# Sulfur vacancies in CdS: which pressure carries the exponent?

## Setting and conventions

- CdS is in equilibrium with sulfur vapour at one fixed temperature. The $\mathrm{S_2}$ pressure is controlled through the gas equilibrium with $\mathrm{S_8}$, and the quoted pressure is the partial pressure of $\mathrm{S_8}$.
- Gases are ideal. Relative pressures are $a_i=p_i/p^\circ$ with $p^\circ=$ 10⁵ Pa; $a_2$ belongs to $\mathrm{S_2}$, $a_8$ to $\mathrm{S_8}$.
- $[V]$ is the number of sulfur vacancies per volume, $n$ that of free electrons. Both are dilute, and the electrons are nondegenerate.
- Each vacancy has charge $+q$ in units of the elementary charge. Vacancies and their electrons dominate the charge balance. The worked case assumes $q=2$.

Two states are compared:

| State | quoted $p_{\mathrm{S_8}}$ / Pa |
|---|---|
| A | 0.1 |
| B | 1000 |

In state A the model has an assumed vacancy concentration $[V]_A=$ 10¹⁷ cm⁻³. Wanted: $[V]_B$.

**Dilution check.** The wurtzite cell holds two sulfur sites in the volume $\tfrac{\sqrt3}{2}\ell_a^2\ell_c$. The compiled lattice constants $\ell_a=$ 4.136 Å and $\ell_c=$ 6.714 Å (Biswas 2022) give 2.01 × 10²² sulfur sites per cm³. The vacant fraction in state A is 4.97 × 10⁻⁶. The occupied fraction differs from one by this amount and is set to one in the mass-action law.

## Wrong attempt: the answer below is false

1. Vacancy formation:
$$\mathrm{S_S}\rightleftharpoons V^{q+}+q\,e^-+\tfrac12\,\mathrm{S_2(g)},\qquad K=[V]\,n^q a_2^{1/2}.$$
2. Charge balance for $q=2$: $n=2[V]$.
3. Insertion gives $4[V]^3a_2^{1/2}=K$, hence $[V]\propto a_2^{-1/6}$.
4. The quoted sulfur pressure is put into this law:
$$\frac{[V]_B}{[V]_A}=\left(\frac{p_{\mathrm{S_8},B}}{p_{\mathrm{S_8},A}}\right)^{-1/6}.$$
5. The quoted pressure rises by a factor of 10000. The attempt therefore returns $[V]_B=$ 2.15 × 10¹⁶ cm⁻³. **This value is wrong.**

## Symptom

$K$ depends on temperature alone, so states A and B must give the same $K$. To test this, the $\mathrm{S_2}$ pressures are needed. They follow from

$$\mathrm{S_8}\rightleftharpoons 4\,\mathrm{S_2},\qquad K_8=\frac{a_2^4}{a_8},\qquad a_2=(K_8a_8)^{1/4}.$$

With an assumed $K_8=$ 10⁻⁶:

| State | $p_{\mathrm{S_8}}$ / Pa | $p_{\mathrm{S_2}}$ / Pa |
|---|---|---|
| A | 0.1 | 100 |
| B | 1000 | 1000 |

Insert the wrong $[V]_B$ and its electrons $n_B=2[V]_B$ into $K=[V]n^2a_2^{1/2}$. The result is

$$\frac{K_B}{K_A}=\left(\frac{[V]_B}{[V]_A}\right)^3\left(\frac{a_{2,B}}{a_{2,A}}\right)^{1/2},$$

which evaluates to 0.0316 instead of 1. An equilibrium constant has changed at fixed temperature, so the attempt contradicts its own first line.

## Faulty line

Line 4. Lines 1 to 3 are sound, but their pressure is that of $\mathrm{S_2}$. The exponent $-1/6$ contains the coefficient $\tfrac12$ of $\mathrm{S_2}$ in the reaction. Line 4 keeps this exponent and changes the gas.

## Mended derivation

**Step 1: the law in $\mathrm{S_2}$.** For $q\ge1$, charge balance reads $n=q[V]$. Then

$$K=[V]\,(q[V])^q a_2^{1/2}=q^q[V]^{q+1}a_2^{1/2},$$

$$\boxed{[V]=\left(\frac{K}{q^q}\right)^{1/(q+1)}a_2^{-1/[2(q+1)]}}$$

For $q=0$ no electrons enter the reaction, and $K=[V]a_2^{1/2}$ gives $[V]=Ka_2^{-1/2}$ directly. The boxed formula includes this case with the convention $0^0=1$. The exponents are $-1/2$, $-1/4$ and $-1/6$ for $q=0,1,2$.

**Step 2: change the pressure variable.** Insert $a_2=(K_8a_8)^{1/4}$:

$$[V]=\left(\frac{K}{q^q}\right)^{1/(q+1)}(K_8a_8)^{-1/[8(q+1)]}.$$

For $q=2$ the exponent of the quoted pressure is $-1/24$.

**Step 3: compare the states.** $K$ and $K_8$ cancel:

$$\frac{[V]_B}{[V]_A}=\left(\frac{p_{\mathrm{S_8},B}}{p_{\mathrm{S_8},A}}\right)^{-1/24}.$$

Result: $[V]_B=$ 6.81 × 10¹⁶ cm⁻³, with $n_B=2[V]_B=$ 1.36 × 10¹⁷ cm⁻³.

**Check.** The $\mathrm{S_2}$ pressure rises by a factor of 10. Its power $-1/6$ gives $[V]_B/[V]_A=$ 0.681. The $\mathrm{S_8}$ form gives 0.681. Both descriptions of the same vapour now agree, and $K_B/K_A=1$.

## Size of the error

Write $r=p_{\mathrm{S_8},B}/p_{\mathrm{S_8},A}$. The correct concentration divided by the wrong one is

$$f=\frac{r^{-1/[8(q+1)]}}{r^{-1/[2(q+1)]}}=r^{3/[8(q+1)]}.$$

| $q$ | wrong exponent of $p_{\mathrm{S_8}}$ | correct exponent | $f$ for the step A to B |
|---|---|---|---|
| 0 | $-1/2$ | $-1/8$ | 31.6 |
| 1 | $-1/4$ | $-1/16$ | 5.62 |
| 2 | $-1/6$ | $-1/24$ | 3.16 |

For the worked case $q=2$:

- The wrong vacancy concentration is too low by a factor of 3.16; it is 31.6 % of the correct value.
- The electron concentration carries the same factor, since $n=2[V]$ in both calculations.
- The false equilibrium constant carries $f^{-3}$, which reproduces the ratio 0.0316 found as the symptom.

These values belong to the model with the assumed $[V]_A$ and $q$. The factor $f$ does not depend on $[V]_A$ or $K_8$.

The plot below shows both laws for $q=2$ between the pressures of states A and B, with $[V]_A=$ 10¹⁷ cm⁻³ held fixed. The two lines start together at state A and separate steadily on the logarithmic axes, until at state B they differ by the factor $f=$ 3.16.

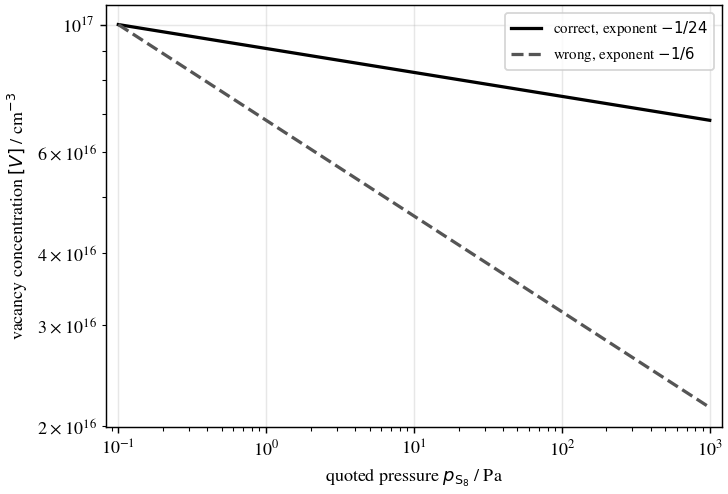

**The slip run backwards.** Suppose the charge is inferred from a slope $-1/24$ of $\log[V]$ against $\log p_{\mathrm{S_8}}$. The $\mathrm{S_2}$ formula demands $2(q+1)=24$ and returns $q=$ 11. The $\mathrm{S_8}$ formula demands $8(q+1)=24$ and returns $q=2$.

## Rule for any quoted species

**Sulfur molecule $\mathrm{S}_m$.** From $\mathrm{S}_m\rightleftharpoons\tfrac m2\,\mathrm{S_2}$ with $K_m=a_2^{m/2}/a_m$ follows $a_2=(K_ma_m)^{2/m}$, so

$$[V]\propto a_m^{-1/[m(q+1)]}.$$

**Hydrogen sulfide.** From $\mathrm{H_2S}\rightleftharpoons\mathrm{H_2}+\tfrac12\mathrm{S_2}$ with $K_H=a_{\mathrm{H_2}}a_2^{1/2}/a_{\mathrm{H_2S}}$ follows

$$a_2^{1/2}=K_H\frac{a_{\mathrm{H_2S}}}{a_{\mathrm{H_2}}},\qquad [V]\propto\left(\frac{a_{\mathrm{H_2S}}}{a_{\mathrm{H_2}}}\right)^{-1/(q+1)}.$$

At fixed $\mathrm{H_2}$ pressure and $q=2$ the exponent of the $\mathrm{H_2S}$ pressure is $-1/3$. Here the $\mathrm{S_2}$ exponent $-1/6$ understates the pressure dependence; for $\mathrm{S_8}$ it overstates it.

Procedure: name the gas whose pressure is quoted, express $a_2$ through that pressure, and then read off the exponent.